\section*{Problem}

A free-standing crystalline sheet is nearly flat and is described by in-plane displacements $u_i(\mathbf x)$, $i=1,2$, and $d_c$ height components $\mathbf h(\mathbf x)$. A physical sheet has $d_c=1$. At small wavevector $q$ the bending rigidity, the Young modulus and the height roughness obey
\begin{equation}
\kappa_R(q)\sim q^{-\eta},\qquad Y_R(q)\sim q^{\eta_u},\qquad h_{\rm rms}\sim L^{\zeta}.
\label{def}
\end{equation}
Show by two methods that the self-consistent screening approximation (SCSA) gives
\begin{equation}
\eta_u=2-2\eta,\quad \zeta=1-\frac{\eta}{2},\quad
\eta=\frac{4}{d_c+\sqrt{16-2d_c+d_c^2}},\quad \nu=-\frac13 ,
\label{result}
\end{equation}
where $\nu$ is the two-dimensional Poisson ratio at long wavelength. Evaluate the result for a model MoS$_2$ sheet whose size $L$ is compared with its thermal length.

\section*{Common starting point}

$T$ denotes Boltzmann's constant times the absolute temperature. The energy of the tension-free sheet is
\begin{equation}
E=\int d^2x\left[\frac{\kappa}{2}(\nabla^2\mathbf h)^2+\mu u_{ij}^2+\frac{\lambda}{2}u_{ii}^2\right],\quad
u_{ij}=\frac12\left(\partial_iu_j+\partial_ju_i+\partial_i\mathbf h\cdot\partial_j\mathbf h\right).
\label{energy}
\end{equation}
Integrals over wavevectors are written $\int_q=\int d^2q/(2\pi)^2$, the cross product is $p\times q=p_xq_y-p_yq_x$, and $G(q)$ is the height correlator per component:
\begin{equation}
\langle h_a(\mathbf q)h_b(\mathbf q')\rangle=(2\pi)^2\delta(\mathbf q+\mathbf q')\,\delta_{ab}\,G(q),\qquad G(q)=\frac{T}{\kappa_R(q)q^4}.
\label{G}
\end{equation}

The displacements enter quadratically and can be integrated out. For $\mathbf q\ne0$, $u_i$ can cancel the mixed longitudinal-transverse strain, and the longitudinal strain relaxes to $-\lambda A/(2\mu+\lambda)$, where $A$ is the transverse strain made by the heights. What remains is $\frac12YA^2$ with
\begin{equation}
Y=\frac{4\mu(\mu+\lambda)}{2\mu+\lambda},\qquad
A(\mathbf q)=\frac12 s(\mathbf q),\qquad
s(\mathbf q)=\int_p(p\times\hat q)^2\,\mathbf h(\mathbf p)\cdot\mathbf h(\mathbf q-\mathbf p).
\label{Y}
\end{equation}
The heights therefore have the weight $e^{-H}$ with
\begin{equation}
H=\frac{\kappa}{2T}\int_k k^4|\mathbf h(\mathbf k)|^2+\frac{Y}{8T}\int_{q\neq0}|s(\mathbf q)|^2 .
\label{H}
\end{equation}

\section*{First derivation: rotations and momentum integrals}

\textbf{Exponent relations.} Tilting the sheet by small angles $\boldsymbol\theta_i$ changes the fields by
\begin{equation}
\mathbf h\to\mathbf h+\boldsymbol\theta_ix_i,\qquad
u_i\to u_i-\boldsymbol\theta_i\cdot\mathbf h-\frac12\boldsymbol\theta_i\cdot\boldsymbol\theta_jx_j .
\label{rot}
\end{equation}
Substitution shows that $u_{ij}$ is unchanged. Coarse-graining that respects this symmetry keeps the relative coefficient of $\partial_iu_j$ and $\partial_i\mathbf h\cdot\partial_j\mathbf h$, so strain scales as $(h/L)^2$. In a scale-invariant phase the bending and stretching energies of a region of size $L$ both stay of order $T$:
\begin{equation}
\kappa_R\frac{h^2}{L^2}\sim L^{\eta+2\zeta-2}\sim1,\qquad
Y_RL^2\left(\frac hL\right)^4\sim L^{-\eta_u+4\zeta-2}\sim1 .
\label{ward}
\end{equation}
Hence $\zeta=1-\eta/2$ and $\eta_u=4\zeta-2=2-2\eta$.

\textbf{SCSA equations.} In the quartic term of \eqref{H}, one height from each factor $s$ is contracted. There are four such choices, and comparison with the quadratic form $\frac12G^{-1}|h|^2$ gives a self-energy with coefficient $Y/T$. The interaction is screened by a chain of bubbles. Each bubble is the Gaussian variance of $s$, equal to $2d_c\Pi(q)$ per unit area. Summing the geometric series gives
\begin{equation}
G^{-1}(k)=\frac{\kappa k^4}{T}+\int_q\frac{Y_R(q)}{T}(k\times\hat q)^4G(|\mathbf k-\mathbf q|),
\label{dyson}
\end{equation}
\begin{equation}
Y_R(q)=\frac{Y}{1+d_cY\Pi(q)/(2T)},\qquad
\Pi(q)=\int_p(p\times\hat q)^4G(p)G(|\mathbf q-\mathbf p|).
\label{screen}
\end{equation}
Corrections to the vertices are left out; this defines the SCSA.

\textbf{The integral needed.} Both loops have the form
\begin{equation}
\int_p\frac{(p\times\hat k)^4}{p^{2a}|\mathbf k-\mathbf p|^{2b}}=J(a,b)\,k^{6-2a-2b}.
\label{Jdef}
\end{equation}
A Feynman parameter $x$ combines the denominators into $[l^2+x(1-x)k^2]^{a+b}$ with $\mathbf l=\mathbf p-(1-x)\mathbf k$. This shift is parallel to $\mathbf k$ and leaves the numerator alone. With $w=a+b$, the angular average of $\sin^4$ being $3/8$,
\begin{equation}
\int_l\frac{(l\times\hat k)^4}{(l^2+\Delta)^{w}}=\frac{3}{16\pi}\frac{\Gamma(w-3)}{\Gamma(w)}\Delta^{3-w}.
\label{radial}
\end{equation}
The remaining integral over $x$ is a beta function, and
\begin{equation}
J(a,b)=\frac{3}{16\pi}\,\frac{\Gamma(a+b-3)\,\Gamma(3-a)\,\Gamma(3-b)}{\Gamma(a)\,\Gamma(b)\,\Gamma(6-a-b)} .
\label{J}
\end{equation}

\textbf{Matching amplitudes.} Insert $G=g\,q^{-(4-\eta)}$ with $0<\eta<1$. Then $\Pi=g^2P\,q^{-2+2\eta}$ grows as $q\to0$, the 1 in \eqref{screen} drops out, and
\begin{equation}
Y_R(q)=\frac{2T}{d_cg^2P}\,q^{2-2\eta},\qquad P=J\!\left(2-\frac\eta2,\,2-\frac\eta2\right).
\label{YR}
\end{equation}
This reproduces $\eta_u=2-2\eta$. In \eqref{dyson} write $(k\times\hat q)^4=k^4(q\times\hat k)^4/q^4$. The loop becomes $2S\,k^{4-\eta}/(d_cgP)$ with $S=J(1+\eta,\,2-\eta/2)$. It outweighs $\kappa k^4/T$ as $k\to0$ and must equal $k^{4-\eta}/g$. The amplitude $g$ cancels:
\begin{equation}
d_c=\frac{2S}{P}
=\frac{2\,\Gamma(\frac\eta2)\Gamma(2-\eta)\Gamma(2-\frac\eta2)\Gamma(2+\eta)}{\Gamma(1+\frac\eta2)\Gamma(1-\eta)\Gamma(3-\frac\eta2)\Gamma(1+\eta)}
=\frac{8(1-\eta^2)}{\eta(4-\eta)} .
\label{dc}
\end{equation}
On $0<\eta<1$ the numerator falls and the denominator rises, so the right side falls from infinity to zero and there is one root. It solves
\begin{equation}
(8-d_c)\eta^2+4d_c\eta-8=0 .
\label{quad}
\end{equation}
The root that lies in this interval is, after rationalising, the $\eta$ of \eqref{result}.

\textbf{Poisson ratio.} Apply a small uniform stress $\sigma_{ij}$. The macroscopic strain is the bare elastic strain minus half the area average of $\partial_i\mathbf h\cdot\partial_j\mathbf h$, and the heights acquire the extra energy density $\frac12\sigma_{ij}\partial_i\mathbf h\cdot\partial_j\mathbf h$. Linear response without vertex corrections gives the compliance
\begin{equation}
S_{ijkl}=S^{(0)}_{ijkl}+\frac{d_c}{2T}\int_{p>2\pi/L}p_ip_jp_kp_l\,G(p)^2 .
\label{compl}
\end{equation}
The integral grows as $L^{2-2\eta}$ and outweighs $S^{(0)}$ for large $L$. Let $\varphi$ be the angle of $\mathbf p$ from the $x$ axis. Then
\begin{equation}
\nu=-\frac{S_{xxyy}}{S_{xxxx}}=-\frac{\langle\cos^2\varphi\sin^2\varphi\rangle}{\langle\cos^4\varphi\rangle}
=-\frac{1/8}{3/8}=-\frac13 .
\label{nuA}
\end{equation}

\section*{Second derivation: stress function in position space}

\textbf{Two fields and one graph.} The quartic term of \eqref{H} is generated by a real field $\chi$, a stress function divided by $T$. It has the quadratic weight $\frac{T}{2Y}\int(\nabla^2\chi)^2$ and an imaginary coupling:
\begin{equation}
\frac{i}{2}\int_q q^2\chi(-\mathbf q)\,s(\mathbf q).
\label{chi}
\end{equation}
Gaussian integration over $\chi$ returns $Y|s|^2/(8T)$. Let $D(q)$ be the correlator of $\chi$. The two-particle-irreducible functional per unit area, cut off at its first graph, is, up to a constant,
\begin{align}
W={}&\frac{d_c}{2}\int_k\left[-\ln G+\frac{\kappa k^4}{T}G\right]+\frac12\int_q\left[-\ln D+\frac{Tq^4}{Y}D\right]\nonumber\\
&+\frac{d_c}{4}\int_q\int_p(p\times q)^4D(q)G(p)G(|\mathbf q-\mathbf p|).
\label{W}
\end{align}
The graph has a positive sign because the coupling is imaginary. Stationarity in $G$ and $D$ gives, once the bare terms are dropped at small wavevector,
\begin{equation}
G^{-1}(k)=\int_q(k\times q)^4D(q)G(|\mathbf k-\mathbf q|),\quad
D^{-1}(q)=\frac{d_c}{2}\int_p(p\times q)^4G(p)G(|\mathbf q-\mathbf p|).
\label{SD}
\end{equation}
The bare relation $D=Y/(Tq^4)$ defines the screened modulus through $D=Y_R/(Tq^4)$.

\textbf{Loops become products.} In each loop the cross product equals, up to sign, that of the two internal wavevectors. In position space the loop is therefore a product of derivatives at one point,
\begin{equation}
Q[f,g]=\sum_{m=0}^{4}(-1)^m\binom4m\left(\partial_x^{4-m}\partial_y^mf\right)\left(\partial_x^m\partial_y^{4-m}g\right),
\label{Q}
\end{equation}
and \eqref{SD} states that the transforms of $G^{-1}$ and $D^{-1}$ are $Q[D,G]$ and $\frac{d_c}{2}Q[G,G]$. With $z=x+iy$ the operator is $16(\partial_z\partial'_{\bar z}-\partial_{\bar z}\partial'_z)^4$, where the prime acts on $g$. On powers $r^{2s}=z^s\bar z^s$ and $r^{2t}$ the five terms have the common factor $s(s-1)t(t-1)$, which multiplies
\begin{equation}
2(s-2)(s-3)(t-2)(t-3)-8s(s-2)t(t-2)+6s(s-1)t(t-1).
\label{five}
\end{equation}
All terms of third and fourth order cancel, and the rest is $12(s+t-2)(s+t-3)$. Hence
\begin{equation}
Q[r^{2s},r^{2t}]=N(s,t)\,r^{2(s+t-4)},\quad
N=12\cdot16\,s(s-1)t(t-1)(s+t-2)(s+t-3).
\label{N}
\end{equation}

\textbf{Transforms of powers.} Writing $q^{-2a}$ as an integral over Gaussians gives, for $0<a<1$,
\begin{equation}
\int_q e^{i\mathbf q\cdot\mathbf r}q^{-2a}=C(a)\,r^{2a-2},\qquad C(a)=\frac{\Gamma(1-a)}{4^a\pi\,\Gamma(a)} .
\label{FT}
\end{equation}
Applying the Laplacian extends this to other non-integer $a$ at $r\neq0$. For $1<a<2$ it leaves a polynomial of at most second degree undetermined, which the four derivatives in $Q$ remove. The property needed is
\begin{equation}
C(a)\,C(-a)=-\frac{a^2}{\pi^2}.
\label{CC}
\end{equation}
Contact terms at $r=0$ are polynomials in the external wavevector that start at fourth order because of the vertices. They are smaller than the powers kept below as that wavevector goes to zero.

\textbf{Matching powers.} Put $G=g\,q^{-2a}$ and $D=\delta\,q^{-2b}$, now with
\begin{equation}
a=2-\frac\eta2,\qquad b=2-\frac{\eta_u}2 .
\label{ab}
\end{equation}
The powers of $r$ agree in both equations if $2a+b=5$, which is $\eta_u=2-2\eta$, so that $b=1+\eta$. The height difference between two points follows from \eqref{FT}:
\begin{equation}
\frac{1}{d_c}\left\langle|\mathbf h(\mathbf r)-\mathbf h(0)|^2\right\rangle=-2g\,C(a)\,r^{2-\eta},
\label{rough}
\end{equation}
which gives $\zeta=1-\eta/2$.

\textbf{Matching amplitudes.} The two equations read
\begin{align}
C(-a)&=g^2\delta\,C(a)C(b)\,N(b-1,a-1),\nonumber\\
C(-b)&=\frac{d_c}{2}g^2\delta\,C(a)^2N(a-1,a-1).
\label{amps}
\end{align}
Dividing them removes $g^2\delta$, and \eqref{CC} removes the gamma functions:
\begin{equation}
d_c=\frac{2b^2}{a^2}\,\frac{N(\eta,\,1-\frac\eta2)}{N(1-\frac\eta2,\,1-\frac\eta2)}
=\frac{2(1+\eta)^2}{(2-\frac\eta2)^2}\cdot\frac{2(1-\eta)(2-\frac\eta2)}{\eta(1+\eta)}
=\frac{8(1-\eta^2)}{\eta(4-\eta)} .
\label{dcB}
\end{equation}
Solving for $\eta$ in $0<\eta<1$ gives
\begin{equation}
\eta=\frac{2\left(\sqrt{d_c^2-2d_c+16}-d_c\right)}{8-d_c}=\frac{4}{d_c+\sqrt{16-2d_c+d_c^2}} ,
\label{etaB}
\end{equation}
where the last form also covers $d_c=8$.

\textbf{Poisson ratio.} Take a sheet with $n+1$ internal dimensions, so that $n$ directions are transverse to $\mathbf q$. Relaxing the longitudinal strain as before leaves the transverse strain $A_{ij}$ with the energy density
\begin{equation}
\mu A_{ij}^2+\frac{\mu\lambda}{2\mu+\lambda}A_{ii}^2 .
\label{trans}
\end{equation}
Its stiffness is $2\mu$ for traceless strain and $2\mu[1+n\lambda/(2\mu+\lambda)]$ for strain proportional to the unit matrix. Screening by the bubble makes the renormalised stiffness the inverse of a tensor proportional to $\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}$, by isotropy in the transverse directions. This tensor has the eigenvalue 2 on traceless strain and $n+2$ on the unit matrix. For the renormalised constants,
\begin{equation}
1+\frac{n\lambda}{2\mu+\lambda}=\frac{2}{n+2}
\quad\Longrightarrow\quad
\frac{\lambda}{2\mu+\lambda}=-\frac{1}{n+2}.
\label{nuB}
\end{equation}
Continued to $n=1$, where $\nu=\lambda/(2\mu+\lambda)$, this is $\nu=-1/3$.

\section*{Values for the model MoS$_2$ sheet}

For $d_c=1$ the exponents are $\eta=0.821$, $\eta_u=0.358$ and $\zeta=0.590$.

With the bare correlator and bare $Y$ in \eqref{dyson}, $J(2,2)=3/(16\pi)$ gives the first correction to the rigidity and defines the thermal length:
\begin{equation}
\frac{\delta\kappa}{\kappa}=\frac{q_{\rm th}^2}{q^2},\qquad
q_{\rm th}=\sqrt{\frac{3TY}{16\pi\kappa^2}},\qquad L_{\rm th}=\frac{2\pi}{q_{\rm th}} .
\label{Lth}
\end{equation}
The model gives one layer half the stiffness of a 2H cell, which contains two layers: $Y=\frac12C_{11}c\,(1-\nu_0^2)$. The compiled bulk values are $C_{11}=238$ GPa (Guerrero 2021) and $c=12.294$ \AA\ (arXiv:1605.07067). The bare Poisson ratio $\nu_0=0.25$ and the bare rigidity $\kappa=10$ eV are assumed. Then $Y=137$ N/m, and at 300 K the thermal length is $L_{\rm th}=54.7$ nm.

\textbf{Short sheet.} For $L=20$ nm, which is below $L_{\rm th}$, the first correction at $q=2\pi/L$ is $\delta\kappa/\kappa=(L/L_{\rm th})^2=0.134$.

\textbf{Long sheet.} For $L=1000$ nm the ratio is $X=L/L_{\rm th}=18.3$. The model joins the two regimes at $q_{\rm th}$: it sets $\kappa_R=\kappa$ above $q_{\rm th}$ and $\kappa_R=\kappa(q_{\rm th}/q)^\eta$ below. At $q=2\pi/L$ this gives $\kappa_R=\kappa X^\eta=109$ eV. Integrating $G$ over $q>2\pi/L$, with no upper cutoff, gives
\begin{equation}
h_{\rm rms}^2=\frac{T}{2\pi\kappa q_{\rm th}^2}\left[\frac{X^{2-\eta}-1}{2-\eta}+\frac12\right],
\label{hrms}
\end{equation}
so $h_{\rm rms}=0.896$ nm. The same integral with constant $\kappa$ gives $\sqrt{T/(4\pi\kappa)}\,L/(2\pi)=2.28$ nm. In this model the screened sheet is the flatter one.

The roughness of the sheet with the screened rigidity $\kappa_R(q)$ is compared with that for constant $\kappa$ as the size $L$ varies, at fixed $d_c=1$, 300 K, $\kappa=10$ eV and $Y=137$ N/m. The two curves coincide up to $L_{\rm th}$. Beyond it the screened roughness grows more slowly, and the gap widens with $L$.

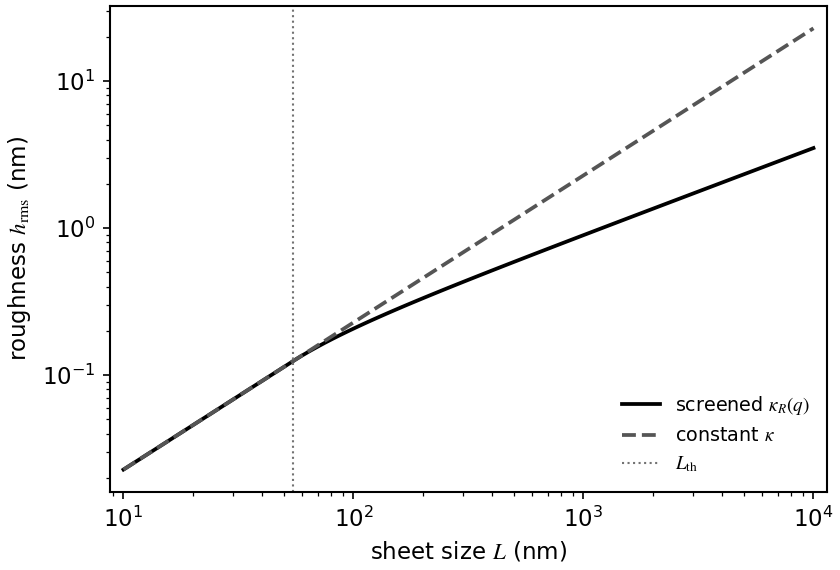

\section*{What each route assumes}

\textbf{Both routes} take classical thermal fluctuations of a tension-free, isotropic continuum with the energy \eqref{energy}, a power-law correlator with $0<\eta<1$, and no vertex corrections. They share the SCSA closure and differ in how they obtain and solve its equations.

\textbf{The first route} assumes that coarse-graining respects the symmetry \eqref{rot} and that the long-wavelength phase is scale invariant. It sums self-energy and bubble diagrams and uses convergent momentum integrals. Its Poisson ratio is the response to uniform stress, with a direction-independent cutoff at $2\pi/L$.

\textbf{The second route} assumes that the functional \eqref{W} may be cut off at its first graph and is stationary in both correlators. It obtains $\eta_u$ from matching powers, without the scaling argument \eqref{ward}, and uses Fourier transforms continued in the exponent. Its Poisson ratio refers to nonzero wavevector and is continued in the number of transverse directions to $n=1$.